**The f-sum rule for the effective mass, worked out on a Kronig–Penney chain**

**1. Premises and conventions**

An electron of mass m moves in a real, local, periodic potential V(r), without spin–orbit coupling:

H = p²/(2m) + V(r), with p = −iħ∇.

Bloch's theorem gives ψ_nk(r) = exp(ik·r) u_nk(r), where u_nk has the period of the lattice. The states are normalised over one primitive cell. At the k considered, E_n(k) is non-degenerate, and the functions u_lk of all bands l form a complete orthonormal set of cell-periodic functions.

Choose a Cartesian axis a. A prime on H, E or u means ∂/∂k_a in Sections 2 to 4. The momentum matrix element between two bands at the same k is

p_ln = ⟨ψ_lk|p_a|ψ_nk⟩,

and the oscillator strength from band n to band l is

f_ln = 2|p_ln|² / [m(E_l − E_n)], l ≠ n.  (1)

The first index is the final band. The strength is negative if the final band lies below the initial one.

*Predict: what operator acts on u_nk once the factor exp(ik·r) has been removed?*

Since p exp(ik·r)u = exp(ik·r)(p + ħk)u, the eigenvalue equation becomes H(k)u_nk = E_n(k)u_nk with

H(k) = (p + ħk)²/(2m) + V(r).

Its derivatives are

H′ = (ħ/m)(p_a + ħk_a), H″ = ħ²/m.  (2)

The same shift shows that ⟨u_l|p_a + ħk_a|u_n⟩ = p_ln. Hence ⟨u_l|H′|u_n⟩ = (ħ/m)p_ln.

**2. The curvature of a band**

A non-degenerate eigenvector can be chosen differentiable in k_a. Differentiate (H − E_n)|u_n⟩ = 0:

(H′ − E_n′)|u_n⟩ + (H − E_n)|u_n′⟩ = 0.  (3)

*Predict: what follows on projecting this onto u_n, and then onto another band u_l?*

Projection onto u_n removes the second term, because H is Hermitian:

E_n′ = ⟨u_n|H′|u_n⟩.  (4)

Projection onto u_l, with l ≠ n, removes the term in E_n′ by orthogonality:

⟨u_l|u_n′⟩ = −⟨u_l|H′|u_n⟩/(E_l − E_n).  (5)

Now differentiate (4):

E_n″ = ⟨u_n|H″|u_n⟩ + ⟨u_n|H′|u_n′⟩ + ⟨u_n′|H′|u_n⟩.  (6)

Insert the complete set between H′ and u_n′, and use (5):

⟨u_n|H′|u_n′⟩ = E_n′⟨u_n|u_n′⟩ − Σ_(l≠n) |⟨u_l|H′|u_n⟩|²/(E_l − E_n).

The last term of (6) is the complex conjugate of this. Normalisation gives ⟨u_n|u_n′⟩ + ⟨u_n′|u_n⟩ = 0, so the terms in E_n′ cancel when the two are added. The sums add:

E_n″ = ⟨u_n|H″|u_n⟩ − 2 Σ_(l≠n) |⟨u_l|H′|u_n⟩|²/(E_l − E_n).

With (2) this is

E_n″ = ħ²/m − (2ħ²/m²) Σ_(l≠n) |p_ln|²/(E_l − E_n).

*Predict: which combination of these terms is the oscillator strength?*

Multiply by m/ħ² and use (1):

**Σ_(l≠n) f_ln(k) = 1 − (m/ħ²) ∂²E_n/∂k_a².**  (7)

Define the inverse effective mass along a by 1/m* = E_n″/ħ². Then (7) reads Σ f_ln = 1 − m/m*. For the lowest band every strength is non-negative, so m/m* cannot exceed 1. For a higher band, strengths to lower bands are negative and can raise m/m* above 1.

**3. Average over a full band**

Let band n be separated from its neighbours at every k. Then E_n(k) is smooth and has the periodicity of the reciprocal lattice.

*Predict: what is the average of E_n″ over one primitive cell of that lattice?*

E_n″ is the divergence, in k space, of a vector field that points along a with component E_n′. The divergence theorem turns its integral into a surface integral. Opposite faces carry equal fields and opposite outward normals, so their contributions cancel. The average of E_n″ is zero, and (7) gives

**⟨Σ_(l≠n) f_ln⟩_full band = 1.**  (8)

This is the Thomas–Reiche–Kuhn value of one per electron.

**4. A metal: two shares of one total**

Let a finite number of bands hold electrons, with occupation ν_n(k) between 0 and 1 for each of two spin directions. In d dimensions the electron density is

n_e = 2 Σ_n ∫ ν_n(k) dᵈk/(2π)ᵈ.

Multiply (7) by 2ν_n, integrate over the zone and sum over n. The result is

n_D + n_inter = n_e,  (9)

n_D = 2 Σ_n ∫ ν_n (m/ħ²)E_n″ dᵈk/(2π)ᵈ = n_e⟨m/m*⟩,

n_inter = 2 Σ_n Σ_(l≠n) ∫ ν_n f_ln dᵈk/(2π)ᵈ.

The angle brackets in n_D denote an average over the occupied states.

*Predict: how does a uniform field 𝓕 along a reveal n_D?*

Take semiclassical motion within a band, without scattering. For charge −e, ħ dk_a/dt = −e𝓕, and the velocity is v = E_n′/ħ. Therefore dv/dt = −e𝓕E_n″/ħ². Summing −e dv/dt over the electrons gives

dj/dt = (e²n_D/m)𝓕.

Free electrons of density n_D would give the same acceleration of the current. Thus n_D is the Drude weight, expressed as a density.

The other share is a net weight. Equation (1) gives f_nl = −f_ln, so a pair of bands contributes (ν_n − ν_l)f_ln at each k. Two equally occupied states cancel. What remains connects states of unequal occupation.

If all occupied bands are full and separated from their neighbours, Section 3 gives n_D = 0 and n_inter = n_e. A partly filled band can divide the total between the two shares.

**5. The Kronig–Penney chain**

The chain has lattice constant a and potential

V(X) = (ħ²P/(ma)) Σ_j δ(X − ja), P > 0.

Let x = X/a, κ = ka and E = ħ²z²/(2ma²). From here on, a prime on ψ means d/dx, a prime on F means d/dz, and a prime on z means d/dκ. Integrating the Schrödinger equation across a delta function gives a jump of ψ′ equal to 2Pψ. The corresponding condition on the periodic part u does not depend on k, so u may be differentiated with respect to k as in Section 2.

Take 0 < κ < π. For 0 ≤ x ≤ 1, a solution that satisfies ψ(1) = exp(iκ)ψ(0) is

ψ(x) = sin[z(1 − x)] + exp(iκ) sin(zx).  (10)

*Predict: which condition has not yet been used?*

It is the jump at x = 0. Bloch's theorem gives ψ′(0−) = exp(−iκ)ψ′(1−), so

2z(cos κ − cos z) = 2P sin z,

cos κ = F(z), F(z) = cos z + P sin z/z.  (11)

There are no solutions with E ≤ 0, because there F becomes cosh y + P sinh y/y with z = iy, or its limit 1 + P, and both exceed 1.

The squared norm of (10) over a cell, in units of a, is

N = 1 − sin z cos z/z + cos κ (sin z/z − cos z).

Replacing cos κ by F(z) gives

N = sin²z + P sin²z/z² − P sin z cos z/z = −sin z F′(z).  (12)

This also numbers the bands. Between (l − 1)π and lπ, F − cos κ changes sign, so there is a root. Since N > 0, F′ has the sign of −sin z at every root, which is one fixed sign in that interval. A second root would need the opposite slope. Hence there is one root z_l for each l = 1, 2, 3, …

**6. Strengths and curvature in closed form**

We need the integral of ψ_l*ψ_n′ over a cell. It contains four products of a sine and a cosine.

*Predict: which of them cancel under x → 1 − x?*

The two products without a phase factor have opposite signs and equal integrals, so they cancel. The other two have equal integrals and carry exp(iκ) and −exp(−iκ). Thus

∫ψ_l*ψ_n′ dx = 2i z_n sin κ J,

J = ∫₀¹ sin(z_l x) cos[z_n(1 − x)] dx = z_l(cos z_n − cos z_l)/(z_l² − z_n²).

The last equality follows from writing the product as half the sum of two sines. The normalised momentum element therefore obeys

|p_ln|² = (ħ²/a²) · 4z_n² sin²κ J²/(N_l N_n).

Insert it into (1) with E_l − E_n = ħ²(z_l² − z_n²)/(2ma²):

f_ln = 16 sin²κ z_l² z_n² (cos z_n − cos z_l)² / [(z_l² − z_n²)³ N_l N_n].  (13)

For the mass, differentiate cos κ = F(z) twice with respect to κ:

z′ = −sin κ/F′, z″ = −(cos κ + F″z′²)/F′.

Since (m/ħ²)d²E/dk² = ½ d²(z²)/dκ²,

m/m* = z′² + z z″.  (14)

**7. Numerical illustration: a half-filled lowest band**

Take a model chain with an assumed barrier strength P = 5 and one electron per cell at zero temperature. Two spin directions fill the lowest band for |k| < k_F. The density is 2k_F/π = 1/a, so κ_F = k_F a = π/2.

*Predict: must m/m* be integrated numerically to find the Drude share?*

No. It is a derivative, and the slope z z′ vanishes at κ = 0. With sin κ_F = 1,

n_D/n_e = (1/κ_F) ∫₀^κ_F (m/m*) dκ = −2z_F/[πF′(z_F)].

The root of F(z_F) = 0 in the lowest band is z_F = 2.654. The Drude share is **0.6851**.

Next calculate the interband share independently from (13). Band 1 alone is occupied, so no final state is blocked. Average over 0 < κ < π/2 with the three-point Gauss–Legendre rule. Its points are

κ_A = (π/4)(1 − √(3/5)) = 0.1770, κ_B = π/4 = 0.7854, κ_C = (π/4)(1 + √(3/5)) = 1.394,

with weights 5/18, 8/18 and 5/18. The strengths from band 1, in the order A; B; C, are:

- to band 2: 0.20597; 0.26121; 0.45050
- to band 3: 0.00073; 0.00528; 0.00428
- to band 4: 0.00898; 0.00870; 0.01027
- to band 5: 0.00027; 0.00114; 0.00088
- to band 6: 0.00160; 0.00138; 0.00144
- to band 7: 0.00012; 0.00035; 0.00027
- sum over these six bands: 0.21766; 0.27806; 0.46764
- 1 − m/m* from (14): 0.21868; 0.27904; 0.46853

*Predict: on which side of 1 − m/m* must each partial sum lie?*

It must lie below, because every omitted strength from the lowest band is non-negative.

The strength to band 2 alone and the six-band sums at the three Gauss points are compared with 1 − m/m* over the occupied range 0 < κ < π/2, for P = 5. Band 2 alone already follows the rise of 1 − m/m* towards κ_F but stays visibly below it. With all six bands included, the remaining deficit is barely visible on this scale.

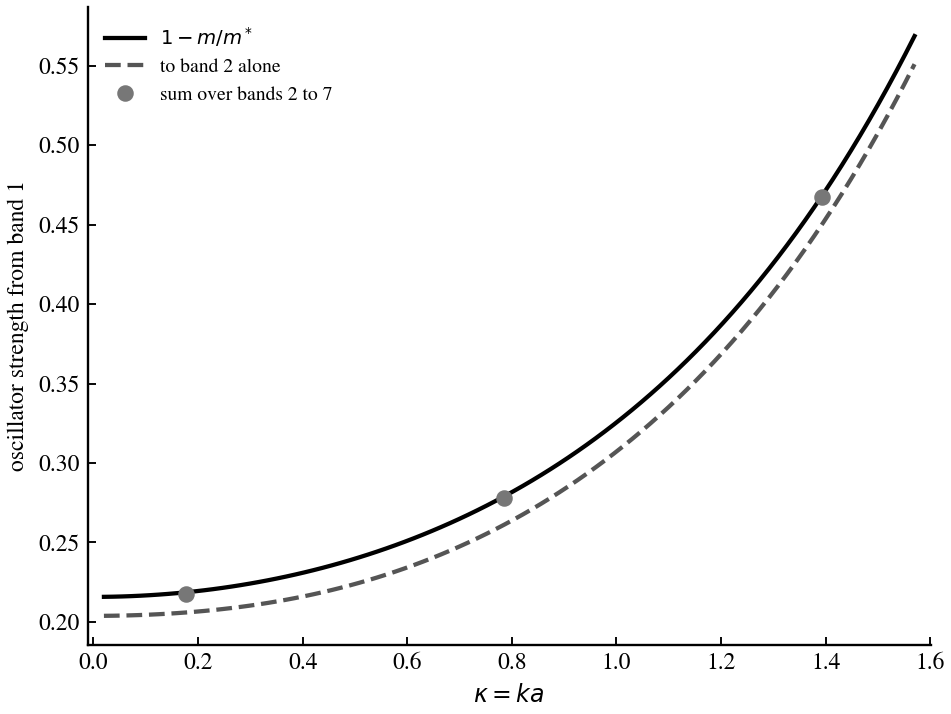

The weighted average of the six-band sums is the interband share, **0.3139**. Band 2 supplies more than half of it. Adding the two independently calculated shares gives

n_D/n_e + n_inter/n_e = 0.6851 + 0.3139 = **0.9990**.

This agrees with the required total of 1 to within 1/200. The two approximations in the sum are the omission of bands above the seventh and the three-point average.

If the band is filled instead, κ_F moves to π. There z = π, F′(π) = −P/π is nonzero and sin κ = 0, so the slope z z′ vanishes. The Drude share is then zero, and by (8) the interband share is 1.